Dear colleague,

Cut a rough resist line into segments of length L, and its width variance splits into two parts: the variance of the segment means, which is the local CD variation, and the roughness left inside each segment. Here is the derivation of both parts, followed by what they become when the segments all come from one line in one scanning-electron-microscope field.

1. PREMISES AND CONVENTIONS

Let x be the position along the line and w(x) the local line width. CD stands for critical dimension, here the width averaged over a segment. E[...] denotes the average over an ensemble of nominally identical lines. I use four premises.

(a) The mean width E[w(x)] = μ is the same at every x.

(b) With δ(x) = w(x) − μ, the covariance of the width is

   E[δ(x) δ(y)] = S² exp(−|x − y|/c).

Thus S² is the variance of the width at a point, and c is the distance over which the covariance falls by a factor e.

(c) The ends of a segment do not change these statistics. A segment is a window of length L on a uniform line.

(d) w(x) is known at every x in the segment, without measurement noise.

No Gaussian distribution is assumed, since means and covariances suffice for all that follows.

S refers to the width and not to one edge. If the two edges are uncorrelated with each other, and each has variance s² and the same exponential correlation, the width is the difference of the two edge positions. The cross terms then vanish, the two edge covariances add, and S² = 2s².

All variances below are squares of one standard deviation, without a factor of three.

2. THE VARIANCE OF THE SEGMENT MEAN

The CD of a segment from 0 to L is

   m = (1/L) ∫₀ᴸ w(x) dx.

By premise (a) its ensemble mean is μ, so that m − μ = (1/L) ∫₀ᴸ δ(x) dx. Write the square of this integral as a double integral and take the ensemble average inside. The interchange is allowed because the second moments are finite and the segment has finite length. The variance V(L) of the mean is therefore

   V(L) = (S²/L²) ∫₀ᴸ dx ∫₀ᴸ dy exp(−|x − y|/c).

The integrand is unchanged when x and y are swapped, so the half of the square with y < x contributes one half of the integral. In that half put u = x − y. For a fixed u between 0 and L, x runs from u to L, an interval of length L − u. Hence

   V(L) = (2S²/L²) ∫₀ᴸ (L − u) exp(−u/c) du.

The weight L − u counts the pairs of points a distance u apart that fit into the segment.

Two elementary integrals are needed:

   ∫₀ᴸ exp(−u/c) du = c[1 − exp(−L/c)],

   ∫₀ᴸ u exp(−u/c) du = c²[1 − exp(−L/c)] − cL exp(−L/c).

The second follows from the first by integration by parts. Multiply the first by L and subtract the second. The terms in cL exp(−L/c) cancel, leaving

   ∫₀ᴸ (L − u) exp(−u/c) du = cL − c²[1 − exp(−L/c)].

Multiplication by 2S²/L² gives the local CD variance:

   V(L) = 2S² (c/L) { 1 − (c/L)[1 − exp(−L/c)] }.

3. A CHECK BY DIFFERENTIATION

You can recover the covariance from this result. Write C(u) for the covariance at separation u. The pair-counting formula says

   L² V(L) = 2 ∫₀ᴸ (L − u) C(u) du.

Differentiate with respect to L. The contribution from the moving upper limit vanishes because L − u is zero there, so the first derivative is 2 ∫₀ᴸ C(u) du. The second derivative is twice C(L).

For the closed form, L²V(L) = 2S²{cL − c²[1 − exp(−L/c)]}. Its first derivative is 2S²c[1 − exp(−L/c)], and its second is 2S² exp(−L/c). This is twice C(L), as required. Both L²V(L) and its first derivative vanish at L = 0, so no constant or linear term has been lost.

4. SHORT AND LONG SEGMENTS

Setting u = tL in the pair-counting integral gives

   V(L) = 2S² ∫₀¹ (1 − t) exp(−tL/c) dt.

For every t between 0 and 1 the integrand falls as L grows. V(L) therefore decreases steadily with segment length. As L goes to zero, the exponential tends to 1 and the integral to 1/2, so V(L) tends to S². A vanishingly short segment has the full point variance in its mean.

For long segments, return to the closed form. The quantity subtracted from 1 in the braces is positive and smaller than c/L. Therefore

   2S² (c/L)(1 − c/L) < V(L) < 2S² c/L.

When L/c grows without limit, the ratio of V(L) to 2S²c/L tends to 1. In this limit the mean has the variance of an average over L/(2c) independent widths, each of variance S². The factor of two arises because each point is correlated with neighbours on both sides.

5. THE VARIANCE WITHIN A SEGMENT

Define the variance inside one segment with respect to that segment's own mean:

   q = (1/L) ∫₀ᴸ [w(x) − m]² dx.

To find its ensemble mean, write w(x) − μ = [w(x) − m] + (m − μ), square, and average over x. The cross term is 2(m − μ) times the average of w(x) − m over the segment. That average is zero by the definition of m. Hence, for each individual segment,

   (1/L) ∫₀ᴸ [w(x) − μ]² dx = q + (m − μ)².

Now take the ensemble average. The left side becomes S², because the variance is S² at every x. The last term becomes V(L). The mean variance within segments, U(L) = E[q], is thus

   U(L) = S² − V(L).

The two parts add up to S² for every L. Lengthening the segments moves variance from the CD into the roughness inside the segment, and leaves the sum unchanged.

A bound for short segments follows from the integral in t. Since 1 = 2 ∫₀¹ (1 − t) dt,

   U(L) = 2S² ∫₀¹ (1 − t)[1 − exp(−tL/c)] dt.

For positive z, 1 − exp(−z) is smaller than z. With z = tL/c and ∫₀¹ t(1 − t) dt = 1/6, this gives U(L) < S²L/(3c). As L/c tends to zero, the ratio of the two sides tends to 1.

6. WHERE IN THE SEGMENT THE REMAINING ROUGHNESS SITS

The within-segment variance can also be found point by point, which checks the sum rule by another route. The covariance of the width at x with the segment mean is

   K(x) = (S²/L) ∫₀ᴸ exp(−|x − y|/c) dy
        = S² (c/L) { 2 − exp(−x/c) − exp[−(L − x)/c] }.

The two exponentials come from the parts of the segment to the left and to the right of x. Expanding the square gives

   E[(w(x) − m)²] = S² − 2·K(x) + V(L).

The average of K(x) over the segment is the covariance of m with itself, namely V(L). Averaging the whole line therefore gives S² − 2·V(L) + V(L) = S² − V(L), in agreement with section 5.

The variance about the segment mean is not uniform along x. Its value at an end exceeds its value at the centre by 2[K(L/2) − K(0)]. With p = exp[−L/(2c)], the braces in K equal 2 − 2p at the centre and 1 − p² at an end. Their difference is (1 − p)², so the excess is

   2S² (c/L) { 1 − exp[−L/(2c)] }².

This is positive. An end point has correlated neighbours on one side, so it follows the segment mean less closely than the centre does.

7. MANY SEGMENTS FROM ONE FIELD

Suppose one line crosses a field of length F and you cut it into several adjoining segments, N in number, with F = NL. Call their means m₁ to m_N. Because the segments have equal length, the average M of the m_j is the mean width over the whole field. M is itself the mean of a segment of length F, so its variance is V(F).

You measure the scatter about M, since μ is unknown. Splitting m_j − μ into (m_j − M) + (M − μ) makes the cross term vanish, as in section 5, and gives

   (1/N) Σ (m_j − M)² = (1/N) Σ (m_j − μ)² − (M − μ)².

The ensemble average of the right side is V(L) − V(F). The total variance therefore has three parts:

   S² = U(L) + [V(L) − V(F)] + V(F).

They are the roughness within segments, the CD scatter between segments of one field, and the variation of the field mean from field to field.

If you divide by N − 1 instead of N, the expected sample variance is

   B = [N/(N − 1)] [V(L) − V(F)].

For uncorrelated segments this would equal V(L). Here the segments are correlated. Take two of them whose starting points are dL apart, with d = 1, 2, and so on. Every y in the later segment lies beyond every x in the earlier one, so the exponential factorises. The two integrals are

   ∫ exp(x/c) dx = c[exp(L/c) − 1],

   ∫ exp(−y/c) dy = c exp(−dL/c)[1 − exp(−L/c)],

with x from 0 to L and y from dL to (d + 1)L. Their product, multiplied by S²/L², is the covariance of the two means:

   G_d = S² (c/L)² [1 − exp(−L/c)]² exp[−(d − 1)L/c].

There are N − d pairs at separation d. Expanding the variance of M gives

   V(F) = V(L)/N + (2/N²) Σ (N − d) G_d,

where d runs from 1 to N − 1. Insert this into B:

   V(L) − B = [N V(F) − V(L)]/(N − 1)
            = {2/[N(N − 1)]} Σ (N − d) G_d.

The right side is the average covariance over all distinct pairs of segments. It is positive, so under these premises the sample variance from one line in one field underestimates V(L) on average, even with the divisor N − 1. To recover V(L), multiply the expected sample variance by (N − 1)/N and add V(F).

8. A MODEL FIELD

Take a model resist line crossing a field of length F = 2000 nm, cut into N = 20 adjoining segments. Each has length L = 100 nm. For the width statistics I assume S = 1.5 nm and c = 25 nm, so the numbers below belong to this model. The ratio L/c is 4.00.

The formula of section 2 gives V(L) = 0.849 nm². The standard deviation of the segment CD is its square root, 0.921 nm. The mean variance within segments is U(L) = 1.40 nm², with square root 1.18 nm. The CD thus carries 37.7 % of S², and the roughness within segments carries 62.3 %.

The variance of the segment mean, V(L), falls with segment length while the variance within segments, U(L), rises, as plotted here for fixed S = 1.5 nm and c = 25 nm. The two are equal at L = 64 nm, so the model segments lie on the side where the roughness within segments is the larger part.

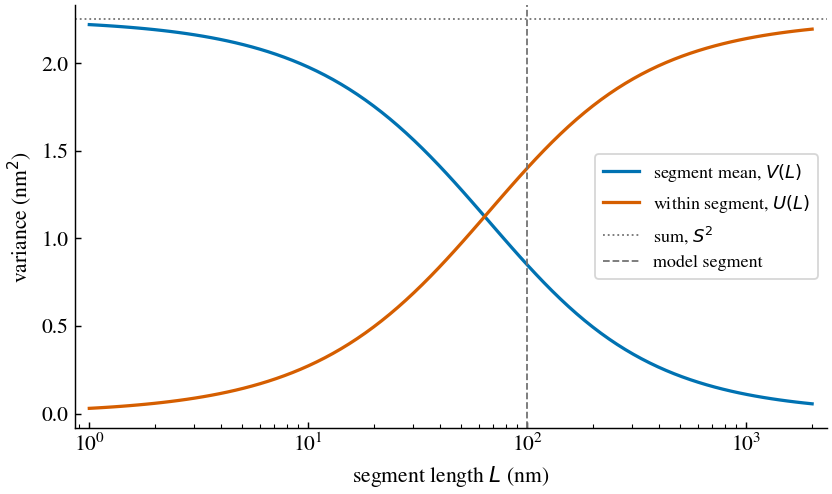

For the whole field, V(F) = 0.0555 nm², so the field mean has a standard deviation of 0.236 nm. The three-part budget is

   within segments:               1.4011 nm²
   between segments of one field: 0.7934 nm²
   between fields:                0.0555 nm²
   total, S²:                     2.2500 nm²

With the divisor N − 1, the expected sample variance of the 20 segment CDs is B = 0.835 nm². Its square root is 0.914 nm, below the 0.921 nm of the full ensemble. The missing variance, 0.0138 nm², is the average covariance between the segments that share this field.